MARGIN COMMENTS: TRILINEAR COUPLING AND THE AVALANCHE TRANSITION TO A POLAR PHASE

1. On the three amplitudes

The system is a model of a polar orthorhombic HfO₂ crystal, described by three uniform mode amplitudes measured from a nonpolar parent structure. Q₁ is the amplitude of an antipolar mode, whose local dipoles cancel within the cell. Q₂ is the amplitude of a nonpolar mode. P is the amplitude of a polar mode, and the electric polarisation of the cell is taken proportional to P. All three amplitudes are lengths. F is the free energy per cell relative to the parent structure, at zero electric field, and the equilibrium state is the one of lowest F.

Two symmetry operations of the parent structure are assumed. The first reverses Q₁ and P and leaves Q₂ alone. The second reverses Q₂ and P and leaves Q₁ alone.

2. On "the coupling g P Q₁Q₂ is allowed"

Take a product Q₁ⁱ Q₂ʲ Pᵏ. The first operation multiplies it by (−1)ⁱ⁺ᵏ and the second by (−1)ʲ⁺ᵏ. The product survives in F if both factors are +1, so i, j and k must all be even or all be odd.

At second order this leaves Q₁², Q₂² and P². At third order the exponents must be odd and add up to three, which leaves P Q₁Q₂. At fourth order three odd exponents cannot add up to an even number, so all exponents are even. A term P Q₁ or P Q₂ is therefore forbidden: neither mode can drive the polarisation by itself, but the pair can.

3. On the energy and what it leaves out

The model energy is

F = (a/2)(Q₁² + Q₂²) + (b/4)(Q₁⁴ + Q₂⁴) + (c/2) Q₁²Q₂² + (d/6)(Q₁² + Q₂²)³ + (A/2) P² + g P Q₁Q₂.   (1)

The premises are b > 0, d > 0 and A > 0. The coefficient a falls on cooling and passes through zero, while the other coefficients stay fixed. The two modes share the same a and the same b; the comments on unequal modes remove the equality of a. The sixth-order term is chosen to depend on Q₁² + Q₂² alone. Its necessity is shown in comment 8.

The word "hard" means A > 0: with Q₁ = Q₂ = 0 the polar mode costs energy at every amplitude, and it would never appear alone.

The allowed terms P⁴, P²Q₁² and P²Q₂² are set to zero. Comment 5 shows that they would leave the fourth-order coefficients of the reduced energy unchanged.

4. On "one finds P = −g Q₁Q₂/A"

Hold Q₁ and Q₂ fixed and complete the square in P:

(A/2) P² + g P Q₁Q₂ = (A/2)(P + g Q₁Q₂/A)² − (g²/A) Q₁²Q₂²/2.   (2)

Since A > 0, the square is smallest when it vanishes, which gives

P = −g Q₁Q₂/A.   (3)

This is a minimum over all P. The product −g Q₁Q₂ acts on P as a field acts on a spring of stiffness A. A nonzero P thus needs no softening of the polar mode.

What remains is the last term of (2), which has the same form as the cross term in (1). The energy of the two modes alone is therefore (1) without its P terms and with c replaced by

c′ = c − g²/A.   (4)

The sign of g drops out of c′. It decides which sign of P goes with which sign of Q₁Q₂.

5. On "a cubic term makes the transition discontinuous"

The trilinear term is cubic in the three amplitudes, yet it does not by itself produce a jump. By (3), P is of second order in the modes, so g P Q₁Q₂ is of fourth order in them. The reduced energy has no cubic term, and the character of the transition is decided by a competition among fourth-order terms.

The same counting handles the omitted terms. With P of second order in the modes, P⁴ is of eighth order, and P²Q₁² and P²Q₂² are of sixth order. Their correction to P is of fourth order. Because (3) makes the energy stationary in P, that correction changes the energy by its square, which is of eighth order. The fourth-order coefficients stay as they are.

6. On separating "how much" from "which mode"

Define the total r = Q₁² + Q₂² and, for r > 0, the imbalance z = (Q₁² − Q₂²)/r. Then r ≥ 0 and −1 ≤ z ≤ 1, with

Q₁² = r(1 + z)/2,   Q₂² = r(1 − z)/2.   (5)

At z = 0 both modes have equal strength. At z = 1 or z = −1 one of them is absent. From (5),

Q₁⁴ + Q₂⁴ = r²(1 + z²)/2,   Q₁²Q₂² = r²(1 − z²)/4.

Insert these into the reduced energy. The fourth-order part becomes

(b/8) r²(1 + z²) + (c′/8) r²(1 − z²) = (r²/8)[(b + c′) + (b − c′) z²].

With the abbreviations

u = (b + c′)/2,   v = b − c′,   (6)

the reduced energy is

F = a r/2 + u r²/4 + v r² z²/8 + d r³/6.   (7)

The imbalance enters through one term, so F can be minimised first over z at fixed r, and then over r. This order of steps finds the global minimum.

7. On "both modes condense together if g² > A(c − b)"

At fixed r > 0 the sign of v decides.

If v > 0, the term v r² z²/8 is smallest at z = 0. Both modes are then present with Q₁² = Q₂² = r/2, and by (3) the polarisation is nonzero whenever g is.

If v < 0, the same term is smallest at z² = 1. One mode is present, the product Q₁Q₂ vanishes, and P = 0.

If v = 0, the energy does not depend on z.

The condition v > 0 reads b − c + g²/A > 0, or

g² > A(c − b).   (8)

For c < b the right side is negative and (8) holds even at g = 0: the modes then coexist without help from P. For c > b they repel each other strongly enough to exclude coexistence at g = 0, and the trilinear coupling has to overcome the difference c − b.

8. On why the fourth order does not suffice

For v > 0 the energy along z = 0 is

F = a r/2 + u r²/4 + d r³/6.   (9)

If u < 0 and d were zero, F would fall without limit as r grows, and no equilibrium state would exist. The premise d > 0 makes the r³ term dominate at large r and so restores a lowest state. The threshold for the jump is fixed by u, and the size of the jump by d as well.

9. On "continuously if u is positive"

Differentiate (9):

dF/dr = (a + u r + d r²)/2.   (10)

Let u > 0. For a ≥ 0 the derivative is positive at every r > 0, so the minimum is r = 0. For a < 0 it is negative at r = 0 and increases with r, so it has one zero,

r = [−u + √(u² − 4 a d)]/(2d).   (11)

As a approaches zero from below, r approaches −a/u and vanishes. The transition is continuous and takes place at a = 0. Each mode amplitude grows as the square root of −a, while |P| = (|g|/A) r/2 grows in proportion to −a.

At u = 0 the zero of (10) is r = √(−a/d), which also vanishes at a = 0. The boundary case is continuous.

10. On "discontinuously if g² > A(c + b)"

Let u < 0 and write w = −u > 0. A state with r > 0 becomes as low as the parent when F = 0 and dF/dr = 0 hold together. Dividing (9) by r/2 gives the first condition below, and (10) gives the second:

a − w r/2 + d r²/3 = 0,
a − w r + d r² = 0.

Subtract the second from the first:

(1/2) w r − (2/3) d r² = 0.

Since r > 0,

r_t = 3w/(4d).   (12)

The second condition then gives

a_t = w r_t − d r_t² = 3w²/(4d) − 9w²/(16d) = 3w²/(16d).   (13)

To see that this is a crossing of global minima, put a = a_t in (9). The result is

F = (d/6) r (r − r_t)²,   (14)

which is never negative and vanishes at r = 0 and r = r_t alone. At fixed r > 0, F rises with a. Above a_t every state with r > 0 thus has F > 0 and the parent is stable. Below a_t the state r = r_t has F < 0 and the parent is no longer the lowest. The equilibrium r jumps from 0 to r_t.

The condition u < 0 reads b + c − g²/A < 0, or

g² > A(c + b).   (15)

Because b > 0, (15) implies (8): the jump leads to the state with both modes. For the same reason the threshold (15) in g² lies above the threshold (8). Between them both modes condense together and continuously; above the upper one they condense together and discontinuously.

11. On "avalanche"

The jump sets in at a_t > 0. At the parent structure the second derivatives of (1) with respect to Q₁, Q₂ and P are a, a and A, and the mixed ones vanish. All three curvatures are positive there, so no mode is unstable when the transition occurs. At the jump

|Q₁| = |Q₂| = √(r_t/2),   |P| = (|g|/A) r_t/2 = 3|g|w/(8Ad).   (16)

Three amplitudes appear at once, each sustained by the other two. This simultaneous jump is what "avalanche" means here.

Each phase stays metastable for a while. The parent is a local minimum for a > 0. The polar state is the larger root of a − w r + d r² = 0, and it exists as a separate minimum for

a < a_s = w²/(4d).   (17)

Since 3/16 < 1/4, a_t lies between 0 and a_s. Both phases are local minima for 0 < a < a_s, and this interval bounds the thermal hysteresis of uniform transformation.

12. On unequal modes when the transition is continuous

An antipolar and a nonpolar mode need not share the same a. Replace a by a − δ for Q₁ and by a + δ for Q₂, with a fixed δ > 0. Equation (7) gains the term −δ r z/2. Let v > 0. At fixed r the part that depends on z is

−δ r z/2 + v r² z²/8,

with its stationary point at z = 2δ/(v r). This lies within the allowed range if r ≥ r₀, where r₀ = 2δ/v. For r < r₀ the lowest value is at z = 1, where Q₂ = 0. After this minimisation over z,

dF/dr = (a − δ + b r + d r²)/2   for r < r₀,
dF/dr = (a + u r + d r²)/2   for r > r₀.   (18)

The two forms agree at r₀, because b − u = v/2 and (v/2) r₀ = δ.

For u ≥ 0 both forms increase with r, so there is one minimum and it moves continuously. Q₁ appears at a = δ. Q₂ appears later, when r reaches r₀, which happens at a = −u r₀ − d r₀². The polarisation appears together with Q₂. Simultaneous condensation in the continuous regime thus rests on the premise δ = 0.

13. On unequal modes when the transition is an avalanche

Let u < 0 and 0 < δ < a_t. The simultaneous jump survives, by three steps.

First, consider a > δ. If Q₂ = 0, then F = (a − δ)Q₁²/2 + bQ₁⁴/4 + dQ₁⁶/6, which is positive for every nonzero Q₁. If Q₁ = 0, the same holds with a + δ. A state with a single mode therefore cannot compete with the parent.

Second, take a = a_t, r = r_t and z = 0. There F = 0, because the added term vanishes at z = 0. The slope of F in z is −δ r_t/2, which is not zero, so a small positive z makes F negative. The parent has already been overtaken at a_t.

Third, F at any fixed nonzero state rises with a, and for large a it is positive at all such states. The parent is therefore overtaken at some a above a_t, and so above δ. The parent is a local minimum there, so the overtaking state lies at a finite distance from it. By the first step this state has both modes, and by (3) it has P ≠ 0.

Thus δ < a_t is sufficient for a direct jump to the polar phase.

14. On the domain states and the cost of reversing P

Return to δ = 0. The signs of Q₁ and Q₂ are free, which gives four states of equal energy. By (3), two of them carry one sign of P and two the other. Going from one sign of P to the other requires the reversal of exactly one of the two modes.

At a = a_t the lowest barrier for a uniform reversal follows from (14). Along z = 0, F has its maximum between the two minima at r_b = w/(4d), with height

F_b = (d/6)(w/4d)(w/2d)² = w³/(96d²).   (19)

No uniform path does better. Every path must pass a point where Q₁ = 0 or Q₂ = 0. If that point has r < r_b, the path has crossed r = r_b, where F is at least F_b, since z = 0 is the lowest choice at fixed r. If it has r ≥ r_b, then F there is at least the single-mode value a_t r/2 + b r²/4 + d r³/6. This grows with r, and at r_b it exceeds F_b because b > u. Letting P depart from (3) adds the positive square in (2). The path that shrinks both modes to zero and regrows them with one sign changed attains F_b.

15. A numerical illustration

All parameters here are assumed values of the model crystal, so the results belong to the model. The fourth-order coefficients are b = 1.0 eV/Å⁴ and c = 1.5 eV/Å⁴, the sixth-order one is d = 1.0 eV/Å⁶, and the polar stiffness is A = 2.0 eV/Å². The trilinear coupling is g = 2.5 eV/Å³. The temperature enters through a = α(T − T₀) with α = 0.2 meV/(Å² K) and T₀ = 600 K. The two modes have δ = 0.

The thresholds (8) and (15) are |g| = 1 eV/Å³ and |g| = 2.24 eV/Å³. The chosen g exceeds both, so the model has an avalanche transition. From (4) and (6),

c′ = −1.62 eV/Å⁴,   u = −0.312 eV/Å⁴.

Equations (12), (13) and (16) give

r_t = 0.234 Å²,
a_t = 18.3 meV/Å²,
|Q₁| = |Q₂| = 0.342 Å,
|P| = 0.146 Å.

To turn the polar amplitude into a polarisation, assign the mode an assumed charge of Z = 8 elementary charges per cell and the cell an assumed volume Ω = 130 Å³. The polarisation that appears at the jump is Z e |P|/Ω = 14.4 μC/cm², where e is the elementary charge.

The transition temperature is T₀ + a_t/α = 692 K. On heating, the polar state remains a local minimum up to T₀ + a_s/α = 722 K; on cooling, the parent remains one down to T₀. At the transition temperature the barrier (19) for uniform reversal is 0.318 meV per cell. By the comment on unequal modes at an avalanche, the two modes could differ by any δ below 18.3 meV/Å² and the model crystal would still pass from the parent to the polar phase in a single jump.

At a = a_t the energy curve has two equally low minima, one at the parent and one at |Q₁| = |Q₂| = 0.342 Å, separated by a barrier. The curves show F for equal mode amplitudes, with P given by (3), g = 2.5 eV/Å³ and the other coefficients as above, at the temperatures T₀, 692 K and 722 K, where a is 0, a_t and a_s. At a_s the polar minimum has flattened into an inflection, while at a = 0 the barrier next to the parent has gone.

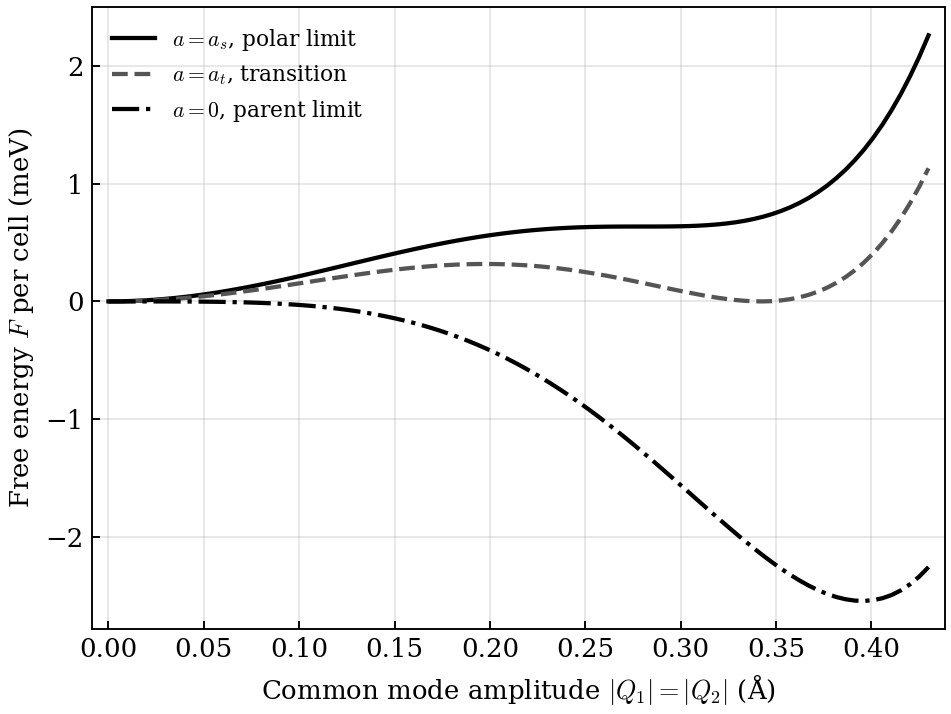

